# Expectation value of $S^2$ for an unrestricted determinant

**Conventions.** Spin operators are in units of $\hbar$, so $[S_x,S_y]=iS_z$ and $S_\pm=S_x\pm iS_y$. For one electron, $s_+\beta=\alpha$ and $s_+\alpha=0$. The inner product is antilinear in its left argument.

The determinant $\Phi$ holds $N_\alpha$ spin orbitals $a_i\alpha$ and $N_\beta$ spin orbitals $b_j\beta$, with $N_\alpha\ge N_\beta$ and $N=N_\alpha+N_\beta$. The spatial orbitals $a_i$ are orthonormal among themselves, and so are the $b_j$. Between the two sets the overlaps are free:

$$O_{ij}=\langle a_i|b_j\rangle .$$

A determinant of spin orbitals $\chi_1,\dots,\chi_N$ is written $|\chi_1\cdots\chi_N|=(N!)^{-1/2}\det[\chi_q(n)]$, where $n$ numbers the electrons. With these premises $\Phi$ is normalised. Put $M=(N_\alpha-N_\beta)/2$.

## Problem 1. Reduce $S^2$ to a norm

Show that $\langle S^2\rangle=M(M+1)+\|S_+\Phi\|^2$.

**Solution.** Multiply out the ladder operators:

$$S_-S_+=S_x^2+S_y^2+i[S_x,S_y]=S_x^2+S_y^2-S_z .$$

Hence

$$S^2=S_-S_++S_z(S_z+1).$$

Each $\alpha$ orbital contributes $+1/2$ to $S_z$ and each $\beta$ orbital $-1/2$, so $S_z\Phi=M\Phi$. Since $S_-=S_+^\dagger$, the first term has the expectation value $\langle S_+\Phi|S_+\Phi\rangle$. This gives the claim.

## Problem 2. Two electrons

Take $\Phi=|a\alpha\; b\beta|$ with normalised $a$ and $b$. Find $\langle S^2\rangle$.

**Solution.** Here $M=0$. The operator $S_+$ turns $b\beta$ into $b\alpha$ and annihilates the term in which it acts on $a\alpha$:

$$S_+\Phi=|a\alpha\; b\alpha|=\frac{a(1)b(2)-b(1)a(2)}{\sqrt2}\,\alpha(1)\alpha(2).$$

The two squared terms give $\tfrac12+\tfrac12$. The two cross terms give $-\tfrac12|\langle a|b\rangle|^2$ each. Therefore

$$\langle S^2\rangle=1-|\langle a|b\rangle|^2 .$$

For $b=a$ the value is 0, that of a singlet. For orthogonal $a$ and $b$ it is 1, halfway between the singlet value 0 and the triplet value 2.

## Problem 3. Raise a general determinant

Write $S_+\Phi$ as a sum of determinants and show that its terms are mutually orthogonal.

**Solution.** $S_+=\sum_n s_+(n)$ is symmetric in the electrons, so it commutes with antisymmetrisation. Acting on the product of spin orbitals, it changes one factor at a time. The $\alpha$ factors give zero, hence

$$S_+\Phi=\sum_{j=1}^{N_\beta}\Phi_j ,$$

where $\Phi_j$ is $\Phi$ with $b_j\beta$ replaced by $b_j\alpha$ in the same position.

Overlaps of determinants follow from expanding both sides over permutations $P$ and $Q$:

$$\langle\,|\chi_1\cdots\chi_N|\,\big|\,|\xi_1\cdots\xi_N|\,\rangle=\frac1{N!}\sum_{P,Q}\mathrm{sgn}(P)\,\mathrm{sgn}(Q)\prod_n\langle\chi_{P(n)}|\xi_{Q(n)}\rangle=\det\langle\chi_p|\xi_q\rangle .$$

The last step holds because, after relabelling the factors, each of the $N!$ permutations $P$ contributes the same determinant.

Now let $j\ne k$. The spin orbital $b_k\beta$ is still present in $\Phi_j$. In $\Phi_k$ it meets

- the orbitals $b_l\beta$ with $l\ne k$, to which it is orthogonal in space;
- orbitals with spin $\alpha$, to which it is orthogonal in spin.

One row of the overlap matrix vanishes, so $\langle\Phi_j|\Phi_k\rangle=0$ and

$$\|S_+\Phi\|^2=\sum_j\|\Phi_j\|^2 .$$

## Problem 4. Norm of one term, and the general formula

Find $\|\Phi_j\|^2$ and complete $\langle S^2\rangle$.

**Solution.** Order the spin orbitals of $\Phi_j$ by spin. Rows and columns of its overlap matrix are permuted alike, so the determinant is unchanged. The remaining $\beta$ orbitals form a unit block. The $\alpha$ block belongs to $a_1,\dots,a_{N_\alpha},b_j$:

$$G_j=\begin{pmatrix}\mathbf 1&v\\ v^\dagger&1\end{pmatrix},\qquad v_i=O_{ij}.$$

From the last row subtract $v_i^*$ times row $i$, for every $i\le N_\alpha$. This clears $v^\dagger$ and leaves $1-v^\dagger v$ in the corner. Thus

$$\|\Phi_j\|^2=\det G_j=1-\sum_{i=1}^{N_\alpha}|O_{ij}|^2 .$$

This is the squared length of the part of $b_j$ that lies outside the span of the $a_i$. Summing over $j$ and inserting the result of Problem 1 gives

$$\boxed{\;\langle S^2\rangle=M(M+1)+N_\beta-\sum_{i=1}^{N_\alpha}\sum_{j=1}^{N_\beta}|\langle a_i|b_j\rangle|^2\;}$$

The sum runs over all pairs of occupied orbitals, including those with $i\ne j$. For $N_\alpha=N_\beta=1$ it returns Problem 2.

## Problem 5. Bounds

Show that $M(M+1)\le\langle S^2\rangle\le M(M+1)+N_\beta$, and find when each bound is reached.

**Solution.** Define the excess

$$\Delta=\langle S^2\rangle-M(M+1)=\sum_j\Big(1-\sum_i|O_{ij}|^2\Big).$$

Bessel's inequality for the orthonormal set $a_i$ and the unit vector $b_j$ puts each bracket between 0 and 1. With $N_\beta$ brackets, $0\le\Delta\le N_\beta$.

*Lower bound.* $\Delta=0$ requires every bracket to vanish, so every $b_j$ lies in the span of the $a_i$. Because $N_\beta\le N_\alpha$, that span has room for $N_\beta$ orthonormal vectors. Then $S_+\Phi=0$, and Problem 1 gives $S^2\Phi=M(M+1)\Phi$: the determinant is a spin eigenfunction with $S=M$. The choice $b_j=a_j$ for all $j$ is a special case.

*Upper bound.* $\Delta=N_\beta$ requires $O_{ij}=0$ for all pairs, so the two occupied spaces are orthogonal.

## Problem 6. Paired orbitals

Show that $\Delta$ depends on the two occupied spaces and not on the orbitals chosen within them. Reduce the double sum to a single one.

**Solution.** Take the singular value decomposition $O=U\Sigma V^\dagger$ and define

$$a'_k=\sum_i a_iU_{ik},\qquad b'_k=\sum_j b_jV_{jk}.$$

These unitary mixings multiply $\Phi$ by the phase $\det U\,\det V$, which leaves expectation values unchanged. The new overlaps are $\langle a'_k|b'_l\rangle=(U^\dagger OV)_{kl}=\sigma_k\delta_{kl}$. Since $\sum_{ij}|O_{ij}|^2=\mathrm{tr}\,O^\dagger O=\sum_k\sigma_k^2$,

$$\Delta=\sum_{k=1}^{N_\beta}(1-\sigma_k^2),\qquad 0\le\sigma_k\le1 .$$

Each pair contributes as the two electrons of Problem 2 do.

*Example.* Let $e_1,e_2,e_3$ be orthonormal, with $a_1=e_1$, $a_2=e_2$ and

$$b_1=\tfrac13(e_1+2e_2+2e_3),\qquad b_2=\tfrac13(2e_1+e_2-2e_3).$$

Then

$$O=\frac13\begin{pmatrix}1&2\\2&1\end{pmatrix},$$

with singular values $1$ and $1/3$. One pair is shared by both spaces, the other is not, and $\Delta=1-\tfrac19=\tfrac89$. Keeping the diagonal overlaps alone would give $2-\tfrac29=\tfrac{16}9$, which shows that the terms with $i\ne j$ are needed.

## Problem 7. Weight of higher spins

Let $W$ be the total weight in $\Phi$ of components with $S>M$. Bound $W$ by $\Delta$.

**Solution.** Decompose $\Phi$ into eigenfunctions of $S^2$ with weights $w_S$, where $\sum_Sw_S=1$. Since $M\ge0$ is the eigenvalue of $S_z$, the allowed values are $S=M,M+1,\dots$ Then

$$\Delta=\sum_{S>M}w_S\,[S(S+1)-M(M+1)].$$

The bracket increases with $S$, and its smallest value, at $S=M+1$, is $2(M+1)$. Hence

$$W\le\frac{\Delta}{2(M+1)} .$$

For two electrons with $M=0$ the sum contains the triplet alone, and equality holds: $W=\Delta/2$.

## Problem 8. Methyl radical

A model of a hydrocarbon deposition plasma contains neutral CH$_3$. Describe the radical by an unrestricted determinant with $M=1/2$.

1. Give the bounds on $\langle S^2\rangle$.
2. Evaluate $\langle S^2\rangle$ for the bond-polarisation model below.
3. Relate the excess to the spin populations on hydrogen, and bound the weight of $S\ge3/2$.

**Model.** Assume eight orthonormal spatial orbitals: a carbon core orbital $\kappa$, a carbon orbital $p$ for the unpaired electron, and for each bond $k=1,2,3$ a carbon hybrid $c_k$ and a hydrogen orbital $h_k$. Form

$$g_k=\frac{c_k+h_k}{\sqrt2},\qquad u_k=\frac{c_k-h_k}{\sqrt2}.$$

The occupied orbitals are

- spin $\alpha$: $\kappa$, $p$, and $a_k=\cos\theta\,g_k+\sin\theta\,u_k$;
- spin $\beta$: $\kappa$, and $b_k=\cos\theta\,g_k-\sin\theta\,u_k$.

The polarisation angle is an assumed parameter, $\theta$ = 0.03 rad.

**Solution, part 1.** Carbon brings 6 electrons and the hydrogens 3, so $N=9$. With $M=1/2$ this gives $N_\alpha$ = 5 and $N_\beta$ = 4. Problem 5 yields a lower bound of 0.750 and an upper bound of 4.75. These bounds use the electron count and $M$, not the orbital model.

**Part 2.** The orbitals are already paired. The core has $\sigma=1$. Each bond has

$$\langle a_k|b_k\rangle=\cos^2\theta-\sin^2\theta=\cos2\theta .$$

All other overlaps vanish, including those of $p$ with the $\beta$ orbitals. Hence

$$\langle S^2\rangle=\tfrac34+4-(1+3\cos^22\theta)=\tfrac34+3\sin^22\theta .$$

For the assumed angle the excess is $\Delta$ = 0.0108, and $\langle S^2\rangle$ = 0.7608.

At $\theta=0$ the model reaches the lower bound. At $\theta=\pi/4$ the bond orbitals become $a_k=c_k$ and $b_k=h_k$, and $\langle S^2\rangle=15/4$. This stays one unit below the upper bound because both spins share the core orbital.

$\langle S^2\rangle$ of the model is plotted against the polarisation angle $\theta$ for fixed $N_\alpha$ = 5 and $N_\beta$ = 4, with the two bounds of part 1 as horizontal lines. The curve leaves the lower bound with zero slope, rises steadily and levels off towards $\theta=\pi/4$, still below the upper bound.

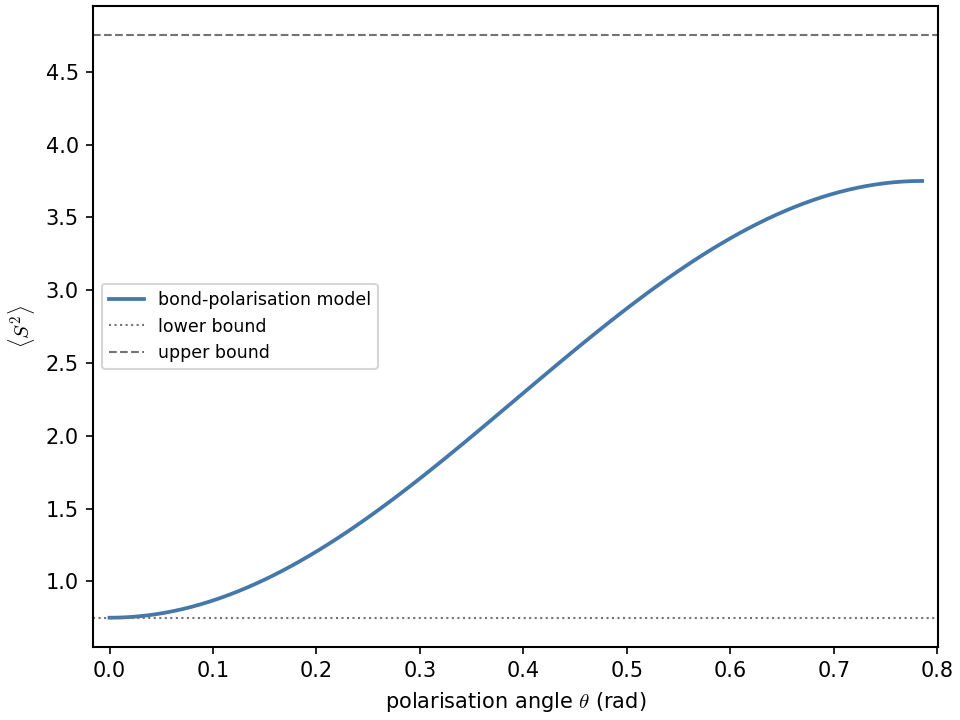

**Part 3.** Define the spin population of $h_k$ as its $\alpha$ occupation minus its $\beta$ occupation. The amplitudes of $h_k$ in $a_k$ and $b_k$ are $(\cos\theta\mp\sin\theta)/\sqrt2$, with the upper sign for $a_k$. So

$$m_{\mathrm H}=\frac{(\cos\theta-\sin\theta)^2-(\cos\theta+\sin\theta)^2}{2}=-\sin2\theta .$$

Each hydrogen carries $m_{\mathrm H}$ = −0.0600. The carbon orbitals carry $1+3\sin2\theta$ together, so the total is 1, as $N_\alpha-N_\beta$ demands. Comparison with part 2 gives

$$\Delta=3m_{\mathrm H}^2 .$$

In this model the hydrogen spin population is of first order in $\theta$, while the excess in $\langle S^2\rangle$ is of second order.

With $M=1/2$, Problem 7 reads $W\le\Delta/3=\sin^22\theta$. For the assumed angle the components with $S\ge3/2$ have a total weight of at most 0.00360.